Q-function policy iteration as Riccati iteration for run-to-run control

A linear process with n states and m recipe inputs obeys xₖ₊₁ = A xₖ + B uₖ + εₖ. Here k counts runs, x and u are deviations from target, and A and B are constant. The noise ε has zero mean and covariance W and is independent of the past. Each run costs c(x,u) = xᵀSx + uᵀRu, with S and R symmetric positive definite. A gain K means u = −Kx. It is stabilising if all eigenvalues of F = A − BK have modulus below 1.

Result. The Q-function of a stabilising gain, which is the cost of using u now and K afterwards, is a quadratic form in (x,u) with (n+m)(n+m+1)/2 coefficients, plus a constant under noise. Policy iteration evaluates this function exactly and then minimises it over u. Started from a stabilising gain, it keeps every gain stabilising and converges quadratically to the Riccati gain.

Conventions. ᵀ is the transpose, M ≥ N means that M − N is positive semidefinite, |y|²_G = yᵀGy, and ‖·‖ is the spectral norm. Both derivations first set ε = 0; the noise is restored after them.

DERIVATION 1: ADDING UP COSTS OVER RUNS

Step 1, evaluation. For a stabilising K the summed cost from state x is V_K(x) = xᵀPx, with the convergent sum

P = Σᵢ (Fⁱ)ᵀ(S + KᵀRK)Fⁱ, so that P = FᵀPF + S + KᵀRK.   (1)

The Q-function is therefore

q_K(x,u) = xᵀSx + uᵀRu + (Ax+Bu)ᵀP(Ax+Bu).   (2)

This is a quadratic form in n+m variables. Its symmetric matrix has (n+m)(n+m+1)/2 entries on and above the diagonal, which is the stated count.

Step 2, improvement. Put G = R + BᵀPB and K⁺ = G⁻¹BᵀPA. Completing the square in (2) gives q_K(x,u) = q_K(x,−K⁺x) + |u + K⁺x|²_G, so the improved gain is K⁺. Since q_K(x,−Kx) = V_K(x), subtraction gives, for every x and u,

c(x,u) + V_K(Ax+Bu) − V_K(x) = |u + K⁺x|²_G − |(K − K⁺)x|²_G.   (3)

Step 3, stability. Apply u = −K⁺x and add (3) over runs. The first square vanishes, so the accumulated cost never exceeds V_K(x₀). Because S is positive definite, Σ|xₖ|² is finite and xₖ → 0 from every start. Hence K⁺ is stabilising. Letting the number of runs grow gives

V_K(x₀) − V_K⁺(x₀) = Σₖ |(K − K⁺)xₖ|²_G ≥ 0, with xₖ generated by K⁺.

Step 4, limit. Let Kⱼ be the successive gains and Pⱼ their cost matrices. The Pⱼ decrease and stay above S, so they converge to some P*, and Kⱼ converges to

K* = (R + BᵀP*B)⁻¹BᵀP*A.   (4)

Equation (1) survives the limit. Its sum along u = −K*x bounds the accumulated cost by x₀ᵀP*x₀, so K* is stabilising and P* is its cost matrix. Inserting (4) into (1) gives the Riccati equation

P* = S + AᵀP*A − AᵀP*B(R + BᵀP*B)⁻¹BᵀP*A.   (5)

Now use (3) with K = K⁺ = K* and let any stabilising gain L drive the process:

V_L(x₀) − V*(x₀) = Σₖ |(L − K*)xₖ|²_G*, with G* = R + BᵀP*B.   (6)

So K* has the least cost among stabilising gains, and P* does not depend on the starting gain.

Step 5, rate. Let s and r be the smallest eigenvalues of S and R. Along Kⱼ, s Σ|xₖ|² ≤ x₀ᵀPⱼx₀ ≤ x₀ᵀP₀x₀. With L = Kⱼ, (6) then yields

‖Pⱼ − P*‖ ≤ (‖G*‖‖P₀‖/s) ‖Kⱼ − K*‖².

Equation (4) also reads RK* = BᵀP*F*, where F* = A − BK*. With Gⱼ = R + BᵀPⱼB this gives

Kⱼ₊₁ − K* = Gⱼ⁻¹Bᵀ(Pⱼ − P*)F*.   (7)

Since ‖Gⱼ⁻¹‖ ≤ 1/r, the two relations combine to

‖Kⱼ₊₁ − K*‖ ≤ κ‖Kⱼ − K*‖², κ = ‖B‖‖F*‖‖G*‖‖P₀‖/(r s).

This is quadratic convergence of the gain.

DERIVATION 2: NEWTON'S METHOD ON THE Q-FUNCTION MATRIX

Step 1, the equation to solve. Write z = (x,u), N = [A B], C = diag(S,R), and let Γ_K be the matrix with I stacked on −K. Try q = zᵀHz, with the (n+m)(n+m+1)/2 entries of the symmetric matrix H as unknowns. If H_uu is positive definite, the minimum of q over u is xᵀΣ(H)x, where

Σ(H) = H_xx − H_xu H_uu⁻¹H_ux, reached at K(H) = H_uu⁻¹H_ux.

The Bellman optimality equation becomes

T(H) = C + NᵀΣ(H)N − H = 0.   (8)

With P = Σ(H), its blocks are H_xx = S + AᵀPA, H_xu = AᵀPB and H_uu = R + BᵀPB. Thus (8) is the Riccati equation for P, and K(H) is the Riccati gain.

Step 2, the Newton step. At the minimising gain the first-order change of K drops out, so the derivative of Σ in a direction D is ΓᵀDΓ with Γ = Γ_K(H). Write Lⱼ = Γ_KⱼN and Kⱼ₊₁ = K(Hⱼ). Newton's linear equation is

T(Hⱼ) + Lⱼ₊₁ᵀ(Hⱼ₊₁ − Hⱼ)Lⱼ₊₁ − (Hⱼ₊₁ − Hⱼ) = 0.

Since NᵀΣ(Hⱼ)N = Lⱼ₊₁ᵀHⱼLⱼ₊₁, the old matrix cancels:

Hⱼ₊₁ = C + Lⱼ₊₁ᵀHⱼ₊₁Lⱼ₊₁.   (9)

This is the Bellman equation for the fixed gain Kⱼ₊₁. A Newton step is therefore one improvement followed by one exact evaluation.

Step 3, stability. The nonzero eigenvalues of ΓN and NΓ = A − BK coincide, so a stabilising K₀ gives a unique H₀ ≥ C from (9). Suppose Hⱼ belongs to a stabilising Kⱼ. Minimality of Σ gives

Lⱼ₊₁ᵀHⱼLⱼ₊₁ ≤ LⱼᵀHⱼLⱼ = Hⱼ − C.   (10)

If Lⱼ₊₁ξ = μξ with ξ ≠ 0, then (1 − |μ|²)ξ†Hⱼξ ≥ ξ†Cξ > 0, where † is the conjugate transpose. So |μ| < 1 and Kⱼ₊₁ is stabilising.

Step 4, limit. By (9) and (10), D = Hⱼ − Hⱼ₊₁ satisfies D − Lⱼ₊₁ᵀDLⱼ₊₁ ≥ 0. Summing over powers of the stable Lⱼ₊₁ gives D ≥ 0. The Hⱼ decrease, stay above C, and converge to a solution H* of (8). The eigenvalue argument applied to H* − L*ᵀH*L* = C shows that L* is stable. Let H̃ ≥ 0 be another solution with H̃_uu positive definite. Then H̃ ≥ C, its loop L̃ is stable, and minimality gives H* − H̃ ≤ L̃ᵀ(H* − H̃)L̃, hence H* ≤ H̃. Exchanging the roles gives equality.

Step 5, rate. T is smooth near H*, and its derivative D ↦ L*ᵀDL* − D is invertible because L* is stable. Newton's local convergence theorem then makes Hⱼ → H* quadratic. For the gain, subtracting (8) at H* from the evaluation equation of Kⱼ gives, with Dⱼ = Hⱼ − H*,

Dⱼ = LⱼᵀDⱼLⱼ + Nᵀ(Kⱼ − K*)ᵀH*_uu(Kⱼ − K*)N.

As Lⱼ → L*, ‖Dⱼ‖ is bounded by a constant times ‖Kⱼ − K*‖². Since K(H) is smooth, ‖Kⱼ₊₁ − K*‖ is bounded by a constant times ‖Dⱼ‖. The gain error is again squared at each step.

NOISE

Under noise, subtract the mean cost per run λ from each cost. Averaging over ε adds tr(PW) to the expected next value, so zᵀHz + d solves the Bellman equation with λ = tr(PW) and any constant d. H and all gains are unchanged.

CMP MODEL WITH TWO STATES AND TWO INPUTS

Let θ be pad wear, ρ removal rate, p pressure and v conditioning, all as scaled, dimensionless deviations. A model process with assumed coefficients is

θₖ₊₁ = θₖ + 0.2 pₖ − 0.4 vₖ + noise
ρₖ₊₁ = 0.6 ρₖ − 0.3 θₖ + 0.5 pₖ + 0.1 vₖ + noise

with assumed weights S = R = I and noise covariance W = σ²I. With n = m = 2 the Q-function has 4·5/2 = 10 coefficients, plus the constant.

K = 0 is not stabilising, because A has the eigenvalue 1. The assumed starting rule p = 0, v = 0.1 θ gives the eigenvalues 0.96 and 0.6, so it is stabilising. In the table, δⱼ is the Frobenius norm of Kⱼ − K*, with P₆ put for P*. The mean cost per run is λⱼ = σ² tr Pⱼ.

j    λⱼ/σ²    δⱼ    δⱼ₊₁/δⱼ²
0    20.68    0.869    1.2
1    6.085    0.911    0.25
2    4.755    0.203    0.38
3    4.662    0.0156    0.44
4    4.662    1.06 × 10⁻⁴    0.44

For j = 2, 3 and 4 the next gain error is smaller than the square of the present one. The resulting recipe rule of the model is

p = −(0.127) θ − (0.275) ρ
v = −(−0.905) θ − (0.130) ρ

The line of the squared error falls twice as steeply as that of an unchanged error, and the later policy iterations run just below it. Each point gives δⱼ₊₁ against δⱼ on logarithmic axes, for the assumed coefficients and weights and the starting rule p = 0, v = 0.1 θ. Only the first step, from j = 0, lies above both lines.

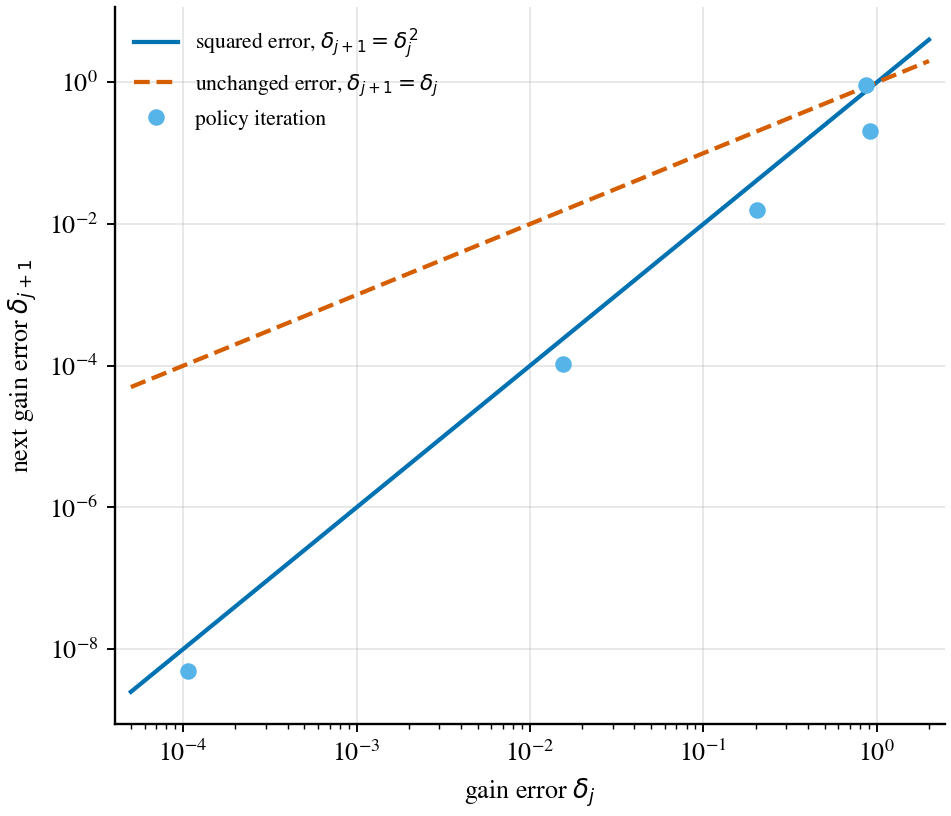

WHAT EACH ROUTE ASSUMES

Both routes assume constant A and B, positive definite S and R, exact evaluation and a stabilising first gain. The noise extension adds zero mean, finite constant covariance and independence from the past.

Derivation 1 uses convergent cost sums and the completed square. It needs no derivative of the Riccati map, and it supplies the explicit constant κ.

Derivation 2 uses the Bellman optimality equation, the smoothness of Σ(H) where H_uu is positive definite, and Newton's local theorem. The invertible derivative which that theorem requires follows from the stability of L*.